## Appendix: Latch parameters from the recovery of a struck high node

### Circuit and conventions

The four-node interlocked latch (DICE) has nodes 0 to 3, counted modulo 4. Node $i$ is pulled up by a p-channel transistor gated by node $i-1$ and pulled down by an n-channel transistor gated by node $i+1$. The stored state is low, high, low, high on nodes 0, 1, 2, 3. The strike hits node 1 and is modelled as a clamp that holds it at ground for a time $\tau$ and then releases it.

The supply is $V_D=$ 1.0 V, and both transistor types have an assumed threshold magnitude $V_T=$ 0.35 V. Let $U=V_D-V_T$. A transistor with overdrive $u>0$ and drain-source voltage magnitude $y$ carries

$$I=\beta\left(uy-\tfrac12y^2\right)\ (y\le u),\qquad I=\tfrac12\beta u^2\ (y\ge u),$$

and no current for $u\le0$. The gains are $\beta_p$ and $\beta_n$. Each node has the same constant capacitance $C$ to ground. A constant leakage current $I_L$ charges node 0, which starts the clamp at 0 V; leakage at the other nodes is set to zero.

### Problem

The following readings are made up for this exercise and rounded as data are. Their errors are independent, with the standard uncertainties listed.

| Reading | Value | Uncertainty |
|---|---|---|
| Steady voltage $V_P$ of node 2 while node 1 is clamped | 190 mV | 5 mV |
| Initial slope $g_0$ of node 1, released at once | 21.1 mV/ps | 0.2 mV/ps |
| Initial slope $g_1$ of node 1, released after $\tau_1=$ 100 ns | 15.1 mV/ps | 0.2 mV/ps |

Find $r=\beta_p/\beta_n$, $k=\beta_p/C$ and $s=I_L/C$ with their uncertainties. Then find a clamp time below which the model guarantees recovery.

### What the strike does

With node 1 at ground, the four nodes behave as follows.

- **Node 0** loses its pull-down, and its pull-up is off because node 3 is high. It floats, and leakage raises it as $V_0=st$.
- **Node 2** has both transistors on, since node 1 is low and node 3 is high.
- **Node 3** keeps its pull-up as long as $V_2<V_D-V_T$, and its pull-down is off as long as $V_0<V_T$. It stays high.
- **Node 1** has its pull-up on, with overdrive $U-V_0$. Its pull-down is off as long as $V_2<V_T$.

Nodes 0 and 3 thus hold the old bit, node 0 by stored charge and node 3 by a conducting transistor.

### Inferring the parameters

**Gain ratio.** The reading satisfies $V_P<V_T<U$, so at node 2 the p-channel transistor is saturated and the n-channel one is not. Equal currents require

$$\tfrac12\beta_pU^2=\beta_n\left(UV_P-\tfrac12V_P^2\right).$$

With $x=V_P/U$ this gives

$$r=2x-x^2.$$

**Pull-up strength.** At release $V_1=0$, so the pull-up of node 1 is saturated and its pull-down carries no current. The initial slope is

$$g(\tau)=\tfrac12k(U-s\tau)^2.$$

Setting $\tau=0$ gives $k=2g_0/U^2$.

**Leakage rate.** Dividing the two slopes and taking the positive root, since $s\tau_1<U$, gives

$$s=\frac{U}{\tau_1}(1-q),\qquad q=\sqrt{g_1/g_0}.$$

The readings depend on $\beta_p$, $\beta_n$, $I_L$ and $C$ through ratios alone. Multiplying all four by a common factor changes no reading, so these data cannot fix $C$ itself.

### Errors of the parameters

To first order in the data errors,

$$dr=\frac{2(1-x)}{U}\,dV_P,\qquad \frac{dk}{k}=\frac{dg_0}{g_0},\qquad \frac{ds}{s}=B\left(\frac{dg_0}{g_0}-\frac{dg_1}{g_1}\right),\qquad B=\frac{q}{2(1-q)}.$$

For independent errors with a common slope uncertainty $\sigma_g$, the variances add:

$$\frac{\sigma_s}{s}=\frac{\sigma_g}{2g_0}\,\frac{\sqrt{q^2+q^{-2}}}{1-q}.$$

| Parameter | Value | Uncertainty |
|---|---|---|
| $r$ | 0.499 | 0.011 |
| $k$ in V⁻¹ ns⁻¹ | 99.9 | 0.95 |
| $s$ in mV/ns | 1.00 | 0.045 |

Here $B=$ 2.75. Because $g_0$ enters both $k$ and $s$, their errors are correlated, with coefficient $1/\sqrt{1+(g_0/g_1)^2}=$ 0.582.

The clamp time $\tau_1$ can be chosen to reduce $\sigma_s/s$. Setting the derivative of the error formula with respect to $q$ to zero gives

$$q^4+2q=1.$$

The left side rises with $q$, so there is one root in $0<q<1$, $q=$ 0.475. It is a minimum because the error diverges at both ends of the interval. For the inferred $s$ it corresponds to $\tau_1=$ 341 ns, at which node 0 is still below $V_T$. The relative uncertainty of $s$ would fall from 4.5 % to 1.9 %.

Compared with the clamp time of 100 ns used here, the optimum at 341 ns more than halves $\sigma_s/s$, which is plotted against $\tau_1$ for the inferred $s$ with $U=$ 0.65 V, $g_0=$ 21.1 mV/ps and $\sigma_g=$ 0.2 mV/ps held fixed. The curve falls steeply at short clamp times and is nearly flat close to the optimum, so a somewhat shorter clamp would serve almost as well.

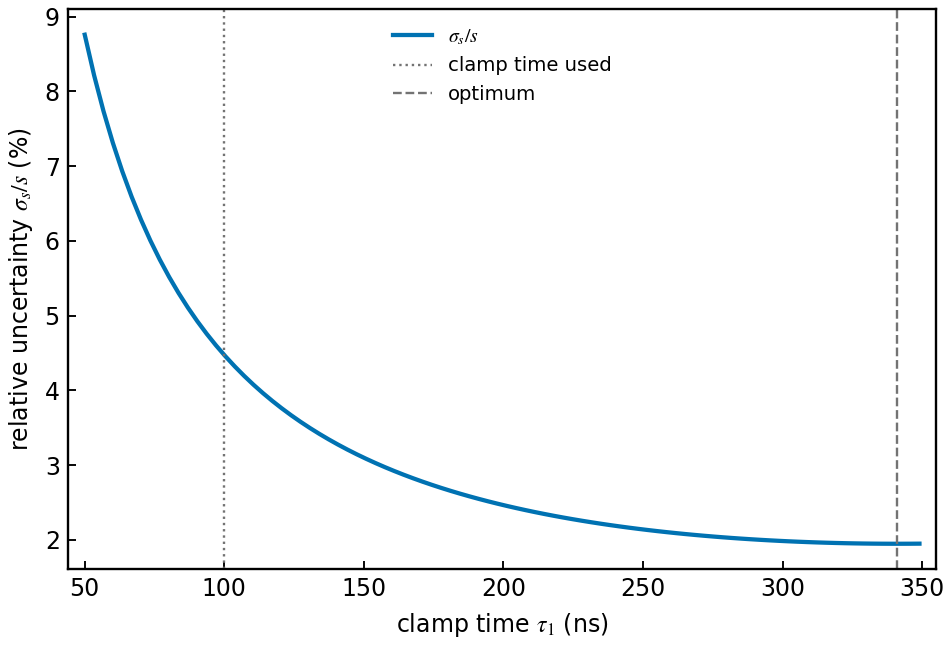

### Guaranteed recovery

After release, $V_1\ge0$ gives node 2 no stronger a pull-up than during the clamp. Hence $V_2\le V_P<V_T$, and the pull-down of node 1 stays off while node 3 is high. What remains is to keep $V_0$ below $V_T$.

At $V_0=V_T$, the pull-down of node 0 carries at least $I_L$ once $V_1\ge V_T+\delta$, where $\tfrac12\beta_n\delta^2=I_L$. Since $\beta_n/C=k/r$,

$$\delta=\sqrt{2rs/k}.$$

This is 3.16 mV. Node 0 cannot reach $V_T$ before $t_h=V_T/s$, so it suffices that node 1 reaches $V_T+\delta$ by then. Using $V_0=st$ for the whole rise gives a lower bound on $V_1$, because any current in the pull-down of node 0 lowers $V_0$ and strengthens the pull-up of node 1. For release at the limiting time $\tau_*$ the pull-up is saturated throughout, since $\delta<s\tau_*$. Integrating the slope from $\tau_*$ to $t_h$ gives

$$\frac{k}{6s}\left[(U-s\tau_*)^3-(U-V_T)^3\right]=V_T+\delta,$$

and therefore

$$\tau_*=\frac{U-w}{s},\qquad w=\left[(U-V_T)^3+\frac{6s}{k}(V_T+\delta)\right]^{1/3}.$$

An earlier release leaves $V_1$ no lower at any later time, so every $\tau<\tau_*$ also meets the condition. Node 1 then rises to $V_D$, because $V_0<V_T<V_D-V_T$ keeps its pull-up on. Node 2 returns to ground, and node 0 settles at $U-\sqrt{U^2-\delta^2}=$ 0.0077 mV, where its pull-down carries the leakage. The old bit is restored.

### Error of the recovery limit

Let $a=V_T+\tfrac32\delta$ and $E=2/(kw^2)$. Differentiating $w^3$, with $\delta$ varying as $\sqrt{rs/k}$, gives

$$d\tau_*=-\tau_*\frac{ds}{s}-E\left[a\left(\frac{ds}{s}-\frac{dk}{k}\right)+\frac{\delta}{2}\frac{dr}{r}\right].$$

Inserting the data errors yields

$$d\tau_*=\left[Ea-(\tau_*+Ea)B\right]\frac{dg_0}{g_0}+(\tau_*+Ea)B\,\frac{dg_1}{g_1}-\frac{E\delta(1-x)}{Ur}\,dV_P.$$

This form includes the correlation of $k$ and $s$, since its three terms are independent. Their standard deviations are 9.10 ns, 12.7 ns and 0.0077 ps. Adding the squares gives

$$\tau_*=(349\pm 16)\ \text{ns}.$$

The interval $t_h-\tau_*$, in which the released node must climb to $V_T+\delta$, is 79 ps. In this model latch, the recovery limit is therefore set mainly by the charge held on node 0, and its uncertainty by the two slope readings.